# Lower yield stress in the Alexander–Haasen model

I want the stress at the bottom of the yield drop of a crystal that is sheared at a constant rate while its dislocations multiply. I first find the smallest stress at which the dislocations can carry the imposed rate. I then show from the equations of motion that the lower yield stress lies above this value, and I bound the gap between the two.

## 1. Premises and conventions

I consider a homogeneous volume element at a constant temperature $T$, with small strains and one active slip system. The resolved shear stress is $\tau$ and the engineering shear strain on that system is $\gamma$, both positive in the sense of loading. The dislocation density $\rho$ is line length per unit volume, $b$ is the length of the Burgers vector and $k$ is Boltzmann's constant. A dot denotes a time derivative.

**P1. Kinematics.** All dislocations are mobile and glide with one speed $v$. A line element $d\ell$ that advances by $dx$ in a volume $V$ adds $b\,d\ell\,dx/V$ to the plastic shear. Summing over the total length $\rho V$ gives Orowan's relation,

$$\dot\gamma_p=\rho\,b\,v. \tag{1}$$

**P2. Back stress.** The other dislocations oppose glide with a stress inversely proportional to their mean spacing $\rho^{-1/2}$. What remains of the applied stress is the effective stress $\tau_{\rm eff}$:

$$\tau=\tau_{\rm eff}+A\sqrt{\rho}. \tag{2}$$

The coefficient $A$ is a force per length.

**P3. Glide law.** For $\tau_{\rm eff}>0$ the speed is

$$v=B\,\tau_{\rm eff}^{\,m}\exp\!\left(-\frac{U}{kT}\right)=M\,\tau_{\rm eff}^{\,m},\qquad M\equiv B\exp\!\left(-\frac{U}{kT}\right), \tag{3}$$

and for $\tau_{\rm eff}\le0$ it is zero. Here $U$ is the activation energy of glide, and I take the stress exponent to be $m\ge1$.

**P4. Multiplication.** Moving dislocations create a new line length $K\tau_{\rm eff}$ per unit area swept, and no line is lost by annihilation or at surfaces. The area swept per unit volume and time is $\rho v$, so

$$\dot\rho=K\,\tau_{\rm eff}\,\rho\,v=\frac{K}{b}\,\tau_{\rm eff}\,\dot\gamma_p . \tag{4}$$

The coefficient $K$ is a length per force.

**P5. Loading.** The total shear rate $\dot\gamma>0$ is held constant. It is the sum of the plastic rate and an elastic rate $\dot\tau/G$, where $G$ is the elastic shear modulus for this loading:

$$\dot\tau=G\,(\dot\gamma-\dot\gamma_p). \tag{5}$$

At $t=0$ the stress is zero and the density is $\rho_0>0$.

**P6. Constants.** The quantities $A$, $B$, $m$, $U$, $K$, $G$ and $b$ are positive and independent of stress, density, rate and temperature.

I call a local maximum of $\tau(t)$ the upper yield point, and the local minimum that follows it the lower yield point. The stress at that minimum is the lower yield stress $\tau_{\rm ly}$.

## 2. The stress that carries the imposed rate

At either yield point $\dot\tau=0$. By (5) the elastic rate then vanishes and the dislocations carry the whole imposed rate, $\dot\gamma_p=\dot\gamma$. With (1) and (3) this condition reads

$$\dot\gamma=\rho\,b\,M\,\tau_{\rm eff}^{\,m}. \tag{6}$$

I solve (6) for the effective stress and insert the result in (2). This defines the flow stress at fixed plastic rate as a function of the density:

$$\tau_f(\rho)=\left(\frac{\dot\gamma}{bM\rho}\right)^{1/m}+A\sqrt{\rho}. \tag{7}$$

Every stationary point of $\tau(t)$ lies on this curve in the $(\rho,\tau)$ plane. At a given density the plastic rate increases with stress. A state above the curve therefore has $\dot\gamma_p>\dot\gamma$ and a falling stress, and a state below the curve has a rising stress.

The two terms of (7) compete. The first diverges as $\rho\to0$, because few dislocations must move fast to carry the rate. The second diverges as $\rho\to\infty$, because the back stress grows. The continuous function $\tau_f$ thus has a minimum at a finite density.

## 3. The minimum flow stress

The first term of (7) is $\tau_{\rm eff}$ and varies as $\rho^{-1/m}$, while the second varies as $\rho^{1/2}$. Differentiation with respect to $\ln\rho$ gives

$$\frac{d\tau_f}{d\ln\rho}=-\frac{\tau_{\rm eff}}{m}+\frac{A\sqrt\rho}{2},\qquad \frac{d^2\tau_f}{d(\ln\rho)^2}=\frac{\tau_{\rm eff}}{m^2}+\frac{A\sqrt\rho}{4}. \tag{8}$$

The second derivative is positive, so $\tau_f$ is strictly convex in $\ln\rho$. Its stationary point is therefore unique and is the global minimum. I mark values at this point with a star. Setting the first derivative to zero gives

$$A\sqrt{\rho_*}=\frac{2}{m}\,\tau_{{\rm eff}*}. \tag{9}$$

Inserting (9) in (2) gives $\tau_*=(1+2/m)\,\tau_{{\rm eff}*}$. The stress at the minimum thus divides in a ratio fixed by $m$:

$$\tau_{{\rm eff}*}=\frac{m}{m+2}\,\tau_*,\qquad A\sqrt{\rho_*}=\frac{2}{m+2}\,\tau_*. \tag{10}$$

To find $\tau_*$ itself I put both parts of (10) into the rate condition (6):

$$\dot\gamma=bM\left[\frac{2\tau_*}{(m+2)A}\right]^2\left[\frac{m\,\tau_*}{m+2}\right]^m=\frac{4\,m^m}{(m+2)^{m+2}}\,\frac{bM}{A^2}\,\tau_*^{\,m+2}. \tag{11}$$

The power $m+2$ has two sources: the density contributes $\tau_*^2$ and the speed contributes $\tau_*^m$. I solve (11) for $\tau_*$ and restore the temperature dependence of $M$ from (3):

$$\tau_*=C_m\left(\frac{A^2\dot\gamma}{bB}\right)^{1/(m+2)}\exp\!\left[\frac{U}{(m+2)\,kT}\right],\qquad C_m=\left[\frac{(m+2)^{m+2}}{4\,m^m}\right]^{1/(m+2)}. \tag{12}$$

The density and the speed at the minimum follow from (10) and (3):

$$\rho_*=\left[\frac{2\tau_*}{(m+2)A}\right]^2,\qquad v_*=M\left(\frac{m\,\tau_*}{m+2}\right)^m. \tag{13}$$

So far I have used P1 to P3 and the condition $\dot\gamma_p=\dot\gamma$. For this reason $K$, $G$ and $\rho_0$ do not appear in (12). They determine the path that the crystal takes through the $(\rho,\tau)$ plane, and I need that path to connect $\tau_*$ with $\tau_{\rm ly}$.

## 4. Scaled variables

I measure each quantity in units of its value at the minimum:

$$s=\frac{\tau}{\tau_*},\qquad u=\frac{\rho}{\rho_*},\qquad y=\frac{\tau_{\rm eff}}{\tau_{{\rm eff}*}},\qquad p=\frac{\dot\gamma_p}{\dot\gamma}.$$

Dividing (2) by $\tau_*$ and using (10) gives the first relation below. Dividing $\dot\gamma_p=\rho bM\tau_{\rm eff}^m$ by its value at the minimum, which is $\dot\gamma$, gives the second:

$$s=\frac{2\sqrt u+m\,y}{m+2},\qquad p=u\,y^m. \tag{14}$$

The curve (7) is the line $p=1$, on which $y=u^{-1/m}$. Its minimum is at $u=y=s=1$.

By (14), $s$ is the weighted arithmetic mean of $\sqrt u$ and $y$, with weights $2/(m+2)$ and $m/(m+2)$. The geometric mean with the same weights is $(u\,y^m)^{1/(m+2)}=p^{1/(m+2)}$. For positive numbers the arithmetic mean is at least the geometric mean, so

$$p\le s^{\,m+2}, \tag{15}$$

with equality precisely when $y=\sqrt u$. Setting $p=1$ gives $s\ge1$, which confirms the minimum by a second route. Inequality (15) also says that, at a given stress, the division (10) yields the largest plastic rate that any density can deliver.

## 5. The path of the crystal

### The density increases without bound

The crystal is elastic until $\tau$ reaches $A\sqrt{\rho_0}$. From then on I differentiate (2) and use (4) and (5):

$$\dot\tau_{\rm eff}=G\dot\gamma-GbM\rho\,\tau_{\rm eff}^{\,m}-\tfrac12AKM\sqrt\rho\;\tau_{\rm eff}^{\,m+1}. \tag{16}$$

At $\tau_{\rm eff}=0$ the right side equals $G\dot\gamma>0$. The effective stress therefore becomes positive and stays positive, and by (4) the density increases strictly. Equation (5) gives $\tau\le G\dot\gamma t$, so neither of the positive terms in (2) can diverge in a finite time.

Suppose that the density stayed below some finite value. The right side of (16) would then exceed $G\dot\gamma/2$ whenever $\tau_{\rm eff}$ was below a certain positive threshold. The effective stress would reach that threshold and not fall below it again. The growth rate $\dot\rho/\rho=KM\tau_{\rm eff}^{m+1}$ would then have a positive lower bound, which contradicts a bounded density. Hence $u$ runs monotonically from $u_0=\rho_0/\rho_*$ to infinity, and I may use it as the independent variable in place of time.

### The equation of the path

In scaled variables, (5) and (4) are

$$\dot s=\frac{G\dot\gamma}{\tau_*}\,(1-p),\qquad \dot u=\frac{K\tau_{{\rm eff}*}\dot\gamma}{b\rho_*}\;y\,p. \tag{17}$$

Their quotient contains the factor $Gb\rho_*/(K\tau_*\tau_{{\rm eff}*})$. From (10) I have $\rho_*/(\tau_*\tau_{{\rm eff}*})=4/[m(m+2)A^2]$, and so

$$\frac{ds}{du}=\frac{1}{(m+2)\,\eta\,y}\left(\frac1p-1\right),\qquad \eta\equiv\frac{mKA^2}{4Gb}. \tag{18}$$

The pure number $\eta$ contains neither the rate nor the temperature. These two enter the scaled path through its starting point, $u=u_0$ and $y=0$, by way of $\rho_*$.

Differentiating the first relation in (14) gives $(m+2)\,ds/du=u^{-1/2}+m\,dy/du$. I insert (18) and multiply by $2y/m$ to obtain a second form of the same equation:

$$\frac{d(y^2)}{du}=\frac{2}{m\eta}\left(\frac1p-1\right)-\frac{2y}{m\sqrt u}. \tag{19}$$

### Which stationary points are maxima

The first equation of (17) gives $\ddot s=-(G\dot\gamma/\tau_*)\,\dot p$, and (14) gives $\dot p/p=\dot u/u+m\dot y/y$. At a stationary point $\dot s=0$, so (14) requires $m\dot y=-\dot u/\sqrt u$. There I also have $p=1$ and $y=u^{-1/m}$. Combining these relations,

$$\ddot s=-\frac{G\dot\gamma}{\tau_*}\,\frac{\dot u}{u}\left(1-\frac{\sqrt u}{y}\right)=\frac{G\dot\gamma}{\tau_*}\,\frac{\dot u}{u}\left[u^{(m+2)/(2m)}-1\right]. \tag{20}$$

Since $\dot u>0$, a stationary point with $u<1$ is a strict maximum of the stress, and one with $u>1$ is a strict minimum.

## 6. The yield drop

### A sufficient condition for an upper yield point

The path starts with $p=0$. Suppose that it does not reach $p=1$ at any $u<1$. The stress then rises over the whole interval from $u_0$ to $1$. At $u=1$ I would have $p\le1$, hence $y\le1$ and $s\le1$. It follows that $s\le1$ on the whole interval, and (14) then gives $y\le(m+2)/m$.

Now define

$$u_c=\frac12\left(\frac{m}{m+2}\right)^m .$$

For $u\le u_c$ the bound on $y$ gives $p=u\,y^m\le1/2$. Equation (18) then gives $ds/du\ge m/[(m+2)^2\eta]$. Between $u_0$ and $u_c$ the scaled stress would gain at least $m(u_c-u_0)/[(m+2)^2\eta]$. This gain exceeds $1$, in contradiction with $0\le s\le1$, if

$$u_0+\frac{(m+2)^2}{m}\,\eta<u_c. \tag{21}$$

Under condition (21) the path therefore meets the curve $p=1$ at some $u<1$. By (20) the first such meeting is an upper yield point. I assume (21) from here on.

### The lower yield point lies above the minimum flow stress

At the upper yield point the path is on the curve (7) but away from its minimum, so $s>1$. Inserting (15) in (17) gives

$$\dot s\ge\frac{G\dot\gamma}{\tau_*}\left(1-s^{\,m+2}\right). \tag{22}$$

The differential equation obtained by taking equality in (22) has a smooth right side and the constant solution $s=1$. By uniqueness, a solution that starts above $1$ does not reach $1$ in a finite time. By the comparison theorem for differential inequalities, the actual stress stays at or above that solution. Thus $s>1$ at all times after the upper yield point.

The stress cannot keep falling, because $s>2\sqrt u/(m+2)$ and $u$ grows without bound. There is consequently a next stationary point. It cannot have $u<1$, since a falling stress does not arrive at a strict maximum. It cannot have $u=1$, since $p=1$ and $u=1$ together imply $s=1$. It therefore has $u>1$, and by (20) it is a minimum. This is the lower yield point.

No further stationary point follows. By (20) it would be another strict minimum, and a rising stress does not arrive at one. The stress is still falling when the path passes $u=1$, so I have

$$1<\frac{\tau_{\rm ly}}{\tau_*}<s(u=1). \tag{23}$$

The lower yield point thus lies on the rising branch of (7), at a density above $\rho_*$.

## 7. An upper bound on the gap

To use (23) I need an upper bound on $s$ at $u=1$. I obtain it from (19) in three steps.

**Step 1: a ceiling on the effective stress.** Dropping the two negative terms of (19) and using $p=u\,y^m$ gives

$$m\eta\,y^{m+1}\,\frac{dy}{du}<\frac1u .$$

I integrate from the starting point, where $y=0$, and find $m\eta\,y^{m+2}/(m+2)<\ln(u/u_0)$. For all $u\le1$ this gives

$$y<Y,\qquad Y\equiv\left[\frac{m+2}{m\eta}\,\ln\frac1{u_0}\right]^{1/(m+2)}. \tag{24}$$

**Step 2: a lemma on the decay of the overshoot.** Take a number $P>1$ and write $q=1-1/P$. Take a point $u_a>u_0$ at which $y\le y_a$, and suppose that

$$q\ge\eta\,P^{2/m}\,u_a^{-1-2/m}. \tag{25}$$

I claim that

$$p\le P\quad\text{for all}\quad u\ge u_a+\frac{m\eta\,y_a^2}{2q}. \tag{26}$$

Wherever $p\ge P$, equation (19) gives $d(y^2)/du<-2q/(m\eta)$. If this held over the whole interval of length $m\eta y_a^2/(2q)$ that starts at $u_a$, then $y^2$ would become negative. So $p<P$ somewhere in that interval.

It remains to show that the path cannot return above $P$. The boundary $p=P$ is the curve $y^2=(P/u)^{2/m}$, whose slope is $-(2/m)P^{2/m}u^{-1-2/m}$. For $u\ge u_a$, condition (25) makes the magnitude of this slope at most $2q/(m\eta)$. A path that touches the boundary is therefore descending more steeply than the boundary, and it cannot cross from below. This proves (26).

**Step 3: two applications of the lemma.** For $m\ge1$, Bernoulli's inequality gives $(1+2/m)^m\ge3$. Hence $u_c\le1/6$, and (21) places $u_0$ below $1/4$.

I first choose $u_a=1/4$, $P=2$ and $y_a=Y$, so that $q=1/2$. Condition (25) becomes $8^{1+2/m}\eta\le1$, and the interval in (26) has the length $m\eta Y^2$. If this length is at most $1/2$, then $p\le2$ for all $u\ge3/4$. In particular $y\le(8/3)^{1/m}$ at $u=3/4$.

I next choose $u_a=3/4$ and $y_a=(8/3)^{1/m}$. I fix $q$ so that the interval in (26) has the length $1/4$ and ends at $u=1$. This value is

$$q_*=2m\eta\left(\frac83\right)^{2/m}. \tag{27}$$

If $q_*\le1/2$, then $P\le2$, and the right side of (25) is at most $\tfrac43\,\eta\,(8/3)^{2/m}$. That is less than $q_*$ because $2m>4/3$, so (25) is satisfied. The lemma now gives $p\le1/(1-q_*)$ at $u=1$, which means $y\le(1-q_*)^{-1/m}$ there. Inserting this in (14),

$$s(u=1)\le1+\Delta,\qquad \Delta\equiv\frac{m}{m+2}\left[(1-q_*)^{-1/m}-1\right]. \tag{28}$$

The conditions used in the two applications are

$$8^{1+2/m}\,\eta\le1,\qquad m\eta Y^2\le\frac12,\qquad q_*\le\frac12. \tag{29}$$

## 8. Result

Under premises P1 to P6 and conditions (21) and (29), the stress passes through one upper and one lower yield point. By (23) and (28),

$$\tau_*<\tau_{\rm ly}<(1+\Delta)\,\tau_*. \tag{30}$$

Now let $\eta\to0$ at a fixed $u_0<u_c$. By (24), $\eta Y^2$ is proportional to $\eta^{m/(m+2)}$ and tends to zero, so all the conditions are eventually met. By (27) and (28), $\Delta$ tends to zero as well. In this limit the lower yield stress is the minimum flow stress:

$$\boxed{\;\tau_{\rm ly}\to\tau_*=C_m\left(\frac{A^2\dot\gamma}{bB}\right)^{1/(m+2)}\exp\!\left[\frac{U}{(m+2)\,kT}\right],\qquad \tau_{{\rm eff}*}=\frac{m}{m+2}\,\tau_*\;}$$

Taking the logarithm and using P6, I find the two sensitivities

$$\left.\frac{\partial\ln\tau_*}{\partial\ln\dot\gamma}\right|_T=\frac1{m+2},\qquad \left.\frac{\partial\ln\tau_*}{\partial(1/kT)}\right|_{\dot\gamma}=\frac{U}{m+2}. \tag{31}$$

The first slope determines $m$, and the second divided by the first is the activation energy of glide. By (13), $\rho_*$ varies as $\dot\gamma^{2/(m+2)}$ and $v_*$ as $\dot\gamma^{m/(m+2)}$. Their product is proportional to $\dot\gamma$, as Orowan's relation requires.

The bound $\Delta$ depends on $m$ and $\eta$ alone, so it is the same at every rate for which the conditions hold. For two such rates at one temperature, with the ratio $r=\dot\gamma_2/\dot\gamma_1$, inequality (30) gives

$$\frac{r^{1/(m+2)}}{1+\Delta}<\frac{\tau_{{\rm ly},2}}{\tau_{{\rm ly},1}}<(1+\Delta)\,r^{1/(m+2)}. \tag{32}$$

## 9. A silicon wafer at two strain rates

I take a volume element of a silicon wafer at 1000 °C, that is 1273.15 K. It is sheared at the resolved rates $\dot\gamma_1$ = 10⁻⁵ s⁻¹ and $\dot\gamma_2$ = 10⁻⁴ s⁻¹. I assume slip on the $(111)$ plane along $[1\bar10]$, a pure shear stress on that system, and a rigid loading device.

**Elastic modulus.** With the unit normal $\mathbf n=(1,1,1)/\sqrt3$ and the slip direction $\mathbf d=(1,-1,0)/\sqrt2$, the stress tensor is $\sigma_{ij}=\tau\,(n_id_j+d_in_j)$. In cubic axes its nonzero components are $\sigma_{11}=-\sigma_{22}=2\tau/\sqrt6$ and $\sigma_{13}=-\sigma_{23}=\tau/\sqrt6$, with their symmetric partners.

This stress has no trace. Hooke's law for a cubic crystal then gives the normal strains $\varepsilon_{11}=\sigma_{11}/(C_{11}-C_{12})$ and likewise $\varepsilon_{22}$, and the shear strains $2\varepsilon_{13}=\sigma_{13}/C_{44}$ and likewise $2\varepsilon_{23}$. The elastic shear on the slip system is $\tau/G=2\sum_{ij}n_i\varepsilon_{ij}d_j=\sum_{ij}\sigma_{ij}\varepsilon_{ij}/\tau$, so

$$\frac1G=\frac{4}{3\,(C_{11}-C_{12})}+\frac{1}{3\,C_{44}}. \tag{33}$$

The compiled values for silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Their temperature is not stated, and I assume that they apply at the temperature of the test. They give $G$ = 57.8 GPa.

**Dislocation parameters.** I write $A=\alpha Gb$ and $B=v_0/\tau_0^m$. All the following values are assumed parameters of the model, so the stresses computed from them are the model's and not measured properties of silicon.

| Assumed parameter | Value |
|---|---|
| Burgers vector length $b$ | 0.4 nm |
| Back-stress factor $\alpha$ | 0.3 |
| Stress exponent $m$ | 1 |
| Speed prefactor $v_0$ | 10⁴ m/s |
| Reference stress $\tau_0$ | 1 MPa |
| Activation energy $U$ | 2.2 eV |
| Multiplication coefficient $K$ | 3 × 10⁻⁴ m/N |
| Initial density $\rho_0$ | 10⁴ cm⁻² |

These give $A$ = 6.94 N/m, $C_m$ = 1.890 and $U/kT$ = 20.05. The glide speed at an effective stress $\tau_0$ is 1.96 × 10⁻⁵ m/s. Equations (10), (12), (13) and (24) then give the following values.

| Quantity | At $\dot\gamma_1$ | At $\dot\gamma_2$ |
|---|---|---|
| Minimum flow stress $\tau_*$ (MPa) | 0.746 | 1.61 |
| Effective stress $\tau_{{\rm eff}*}$ (MPa) | 0.249 | 0.536 |
| Back stress $A\sqrt{\rho_*}$ (MPa) | 0.497 | 1.07 |
| Density $\rho_*$ (cm⁻²) | 5.14 × 10⁵ | 2.39 × 10⁶ |
| Speed $v_*$ (m/s) | 4.86 × 10⁻⁶ | 1.05 × 10⁻⁵ |
| Scaled initial density $u_0$ | 0.0194 | 0.00419 |
| Left side of (21) | 0.0209 | 0.00559 |
| $m\eta Y^2$ | 0.279 | 0.348 |

**Conditions.** Equation (18) gives $\eta$ = 1.56 × 10⁻⁴. At both rates the left side of (21) is below $u_c$ = 0.167, so a yield drop occurs. At both rates $m\eta Y^2$ is below $1/2$. The other two conditions in (29) are also met, since $8^{1+2/m}\eta$ = 0.0799 and $q_*$ = 0.00222. Equation (28) gives $\Delta$ = 7.41 × 10⁻⁴.

**Lower yield stresses.** By (30), the lower yield stress of the model wafer is 0.746 MPa at the slower rate and 1.61 MPa at the faster one. In each case it exceeds the value from (12) by less than 0.074 %.

The rate rises by a factor of 10. At the minimum of the flow stress this is carried by a factor of 4.64 in density and a factor of 2.15 in speed. By (32), the ratio of the two lower yield stresses lies between 2.1528 and 2.1560. By (31), the slope of $\ln\tau_*$ against $1/kT$ is 0.733 eV at both rates, one third of the assumed activation energy of glide.

The plot below shows the flow stress (7) of the model wafer against the dislocation density at the two rates, for 1000 °C and $m$ = 1. Each curve falls while the effective stress dominates, passes through the minimum $\tau_*$ that lies just below the lower yield stress, and then approaches the back stress $A\sqrt\rho$. By (10) both minima lie on the line $\tau=\tfrac12(m+2)A\sqrt\rho$, along which the faster rate moves the minimum from 0.746 MPa to 1.61 MPa.

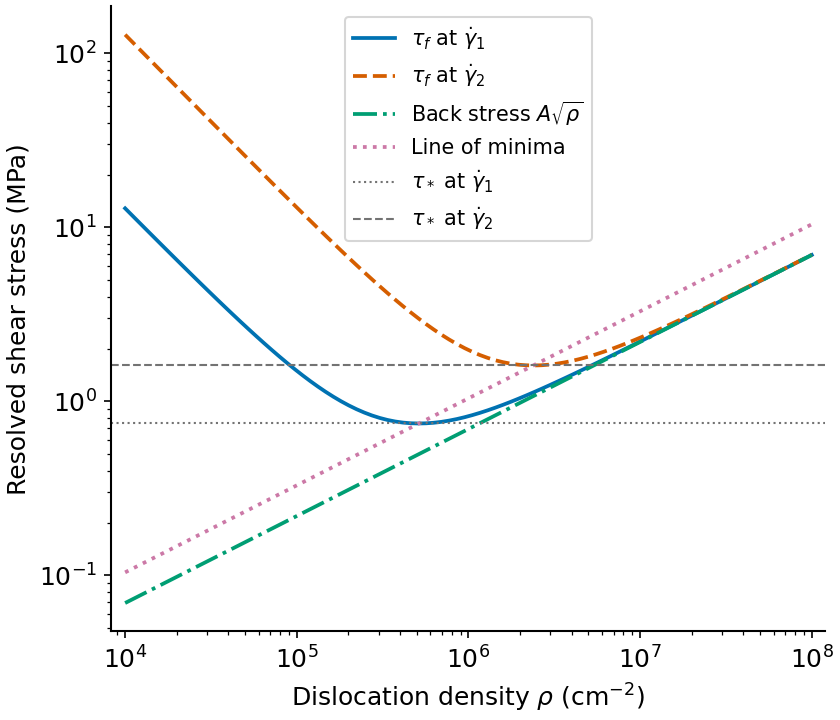

